**Channelling-dislocation yield stress of a passivated film: limits and scaling**

**Premises and law**

A film of thickness h lies between a thick substrate and a cap of thickness t. It carries an equal biaxial stress of magnitude σ. A dislocation threads the film on a slip plane whose normal makes the angle φ with the film normal. Its Burgers vector, of length b, makes the angle λ with the film normal. As the threading segment advances at constant shape, it leaves one line at each interface. Substrate and cap stay elastic, the interfaces are bonded, and surface-step energy and lattice friction are set to zero.

The resolved shear stress is σ cosφ cosλ and the slip plane has the width h/sinφ inside the film. The work per unit advance is therefore σbh cosφ cosλ/sinφ.

For the line energy, take first a screw line at the interface of two half-spaces with shear moduli G₁ and G₂. The displacement grows linearly with polar angle, at rates A₁ and A₂. Continuity of traction requires G₁A₁ = G₂A₂, and closure requires π(A₁ + A₂) = b. Integrating the strain energy from the core radius r₀ to an outer radius R gives

E = (b²/2π) [G₁G₂/(G₁+G₂)] ln(R/r₀).

The model adopts this form with the edge factor 1/(1−ν), one Poisson ratio ν for all layers, and outer cut-offs proportional to h at the substrate and to t at the cap. With

- Ks = GfGs/(Gf+Gs), Ko = GfGo/(Gf+Go)
- Ls = ln(Bs h/b), Lo = ln(Bo t/b)
- S = sinφ/(cosφ cosλ)

where f, s and o denote film, substrate and cap, and Bs and Bo are cut-off constants, equating work and energy gives

**σ_y = S b/[2π(1−ν)h] · (Ks Ls + Ko Lo).**

The continuum premise is h, t ≫ b, with both logarithms positive.

**Dimensional analysis**

The seven dimensional quantities σ_y, h, t, b, Gf, Gs and Go contain two independent dimensions, stress and length. They form five groups: σ_y/Gf, h/b, t/b, Gs/Gf and Go/Gf. The angles, ν, Bs and Bo are pure numbers.

Write Λ = Ks Ls + Ko Lo. The local exponents ∂lnσ_y/∂ln(…) are

- for h: −1 + Ks/Λ
- for t: Ko/Λ
- for b: 1 − (Ks+Ko)/Λ

They sum to zero, as they must when lengths enter through ratios. Every departure from σ_y ∝ b/h is thus of order one over a logarithm.

**Cap thickness: where the two logarithms add**

The separate cut-offs can be tested with two opposite screw lines in a uniform medium of modulus G, at depths t and t+h below a free surface. Their separation is W = h/sinφ. Opposite image lines remove the surface traction. The energy is half of b times the integral of the shear traction over the slipped strip, and each line or image contributes the logarithm of a distance ratio. For r₀ ≪ h, t,

E = (Gb²/4π) ln{4W²t(t+h)/[r₀²(W²+4t(t+h))]}.

With u = t/h this becomes

E = (Gb²/4π) [ln(2h/r₀) + ln(2t/r₀) + C],
C = ln(1+u) − ln[1+4u(1+u) sin²φ].

*Thin cap, u ≪ 1.* C ≈ −(4 sin²φ − 1)u. The logarithms add, which is the form of the yield law with Bs = Bo = 2b/r₀.

*Thick cap, u ≫ 1.* The braces tend to a constant:

E ≈ (Gb²/4π) [2 ln(h/(r₀ sinφ)) − h²/(4t² sin²φ)].

The lines screen each other, and further cap thickness adds no energy in the limit. The additive leading form meets this plateau at t* = h/(4 sin²φ). The yield law is therefore used below for t < t*; its unlimited growth with ln t is not a thick-cap prediction.

The energy E, measured from its thick-cap plateau E∞ = (Gb²/2π) ln[h/(r₀ sinφ)] in units of Gb²/4π, is plotted against t/h for the two screw lines in a uniform medium, with cosφ = 1/3. The full result follows the additive form for thin caps and bends over to the plateau for thick ones. At t*/h = 0.281, where the two limiting forms meet, it lies 0.577 below both.

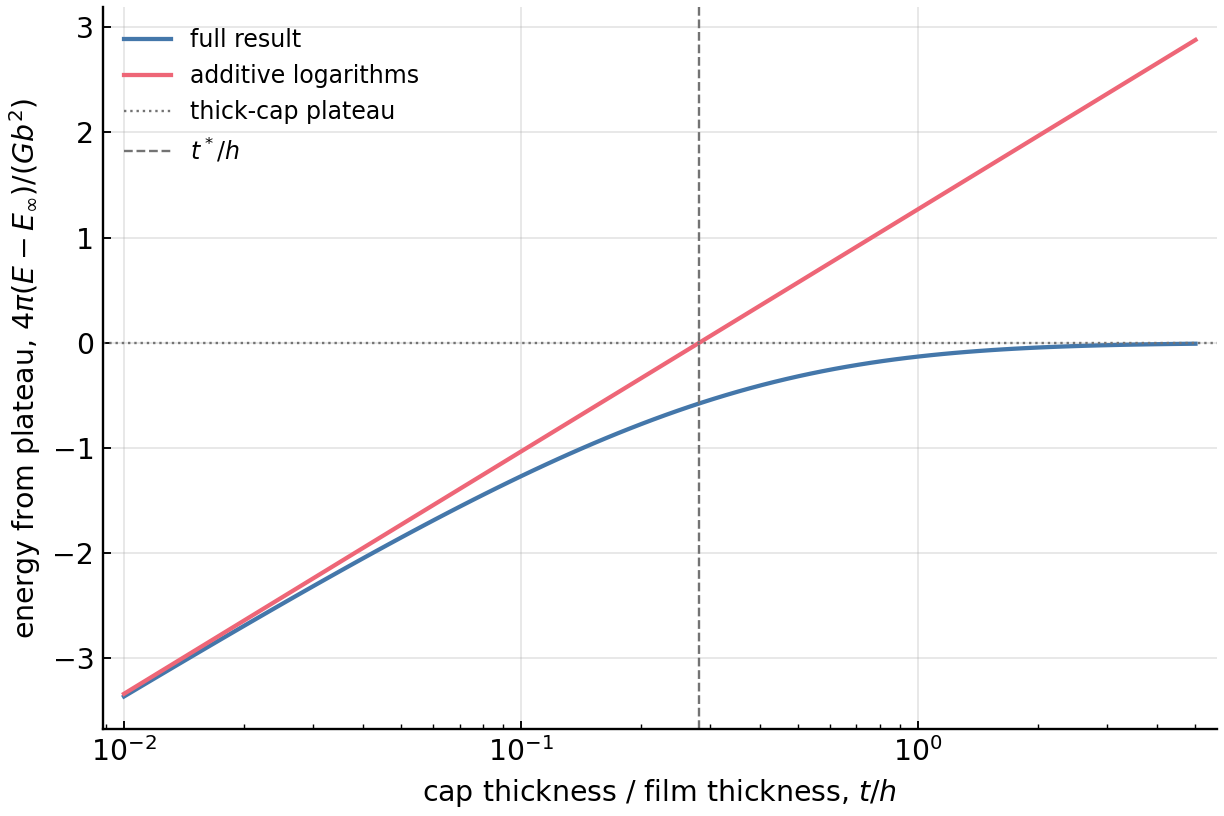

**Film thickness**

At fixed t, the small-h regime h ≪ t is the screened regime just derived. Its boundary is h = 4t sin²φ. The two parts of the yield law are equal at

h× = (b/Bs)(Bo t/b)^(Ko/Ks).

This crossover lies within the range in which the law is used, h > 4t sin²φ, if h× > 4t sin²φ. In that case, within this range, the following holds. Below h× the cap part is the larger, and σ_y equals that part times 1 + KsLs/(KoLo). Above h× the substrate part is the larger, and the factor on it is 1 + KoLo/(KsLs). This last correction decays as 1/ln h, so the limit h → ∞ is σ_y ≈ S b Ks Ls/[2π(1−ν)h].

**Moduli, Poisson ratio and Burgers vector**

For a compliant substrate, Gs ≪ Gf, Ks ≈ Gs(1 − Gs/Gf). For a stiff one, Ks ≈ Gf(1 − Gf/Gs). The two leading forms cross at Gs = Gf, where Ks = Gf/2. The same holds for the cap with Go. Hence σ_y is proportional to Gf for a soft film and independent of Gf for a very stiff one.

At fixed shear moduli, 1/(1−ν) ≈ 1+ν for small ν and ≈ 2[1 − 2(1/2−ν)] near ν = 1/2. The leading constants differ by a factor of 2, and the lines 1+ν and 4ν cross at ν = 1/3.

For small b, σ_y varies as b ln(1/b) to leading order. Its formal maximum in b lies at Λ = Ks+Ko, where the weighted mean logarithm is 1, outside the premise of large logarithms. Multiplying Bo by q adds S b Ko ln q/[2π(1−ν)h]; for Bs, Ks replaces Ko.

**Orientation**

The Burgers vector lies in the slip plane. If ω is its angle to the line of steepest slope, cosλ = sinφ cosω and

S = 1/(cosφ cosω).

For small φ, S ≈ (1+φ²/2)/cosω. Near φ = π/2, with ψ = π/2−φ, S ≈ (1+ψ²/6)/(ψ cosω). The leading forms cross at ψ = 1, or φ = 32.7°. The dependence on ω has the same form as that on φ.

**Numbers for capped copper**

The model is a (111)-oriented Cu film, h = 500 nm, directly on Si, with slip on (11̄1) along [110]. Then cosφ = 1/3, cosλ = 0.816 and S = 3.46.

Compiled elastic constants C₁₁, C₁₂, C₄₄ are 168.3, 121.2, 75.7 GPa for Cu at room temperature (Blaschke) and 165.64, 63.94, 79.51 GPa for Si (Oses 2018). The isotropic shear modulus is taken as the mean of the Voigt value (C₁₁−C₁₂+3C₄₄)/5 and the Reuss value 5(C₁₁−C₁₂)C₄₄/[4C₄₄+3(C₁₁−C₁₂)]. This gives Gf = 47.5 GPa and Gs = 66.5 GPa. With the bulk modulus κ = (C₁₁+2C₁₂)/3 of Cu, ν = (3κ−2Gf)/[2(3κ+Gf)] = 0.345.

The assumed parameters are b = 0.25 nm, Bs = 2.6, Bo = 17.5, and a silicon nitride cap represented by t = 50 nm and Go = 100 GPa. The stresses below are results of this model.

| h (nm) | substrate part (MPa) | cap part (MPa) | σ_y (MPa) |
|---|---|---|---|
| 500 | 99.7 | 111 | 210 |
| 1000 | 53.9 | 55.3 | 109 |
| 2000 | 29.0 | 27.6 | 56.6 |

The crossover is h× = 1270 nm, so the cap part is the larger in the first two rows and the substrate part in the third. At h = 500 nm:

- The local exponents are −0.945 for h, 0.0644 for t and 0.880 for b.
- Doubling t to 100 nm adds 9.39 MPa; halving Bo removes the same amount.
- A rigid cap, Go → ∞, would raise σ_y to 263 MPa.
- The screening boundary is t* = 141 nm. At the chosen t, the uniform-medium screw term is C = −0.235, against Ls+Lo = 16.7.

The deposited lines run along [101̄], so the cosine of their angle to b is 1/2. In a uniform isotropic medium such a mixed line has 1−ν/4 times the edge energy prefactor. Applying this factor to both lines would lower σ_y from 210 to 192 MPa.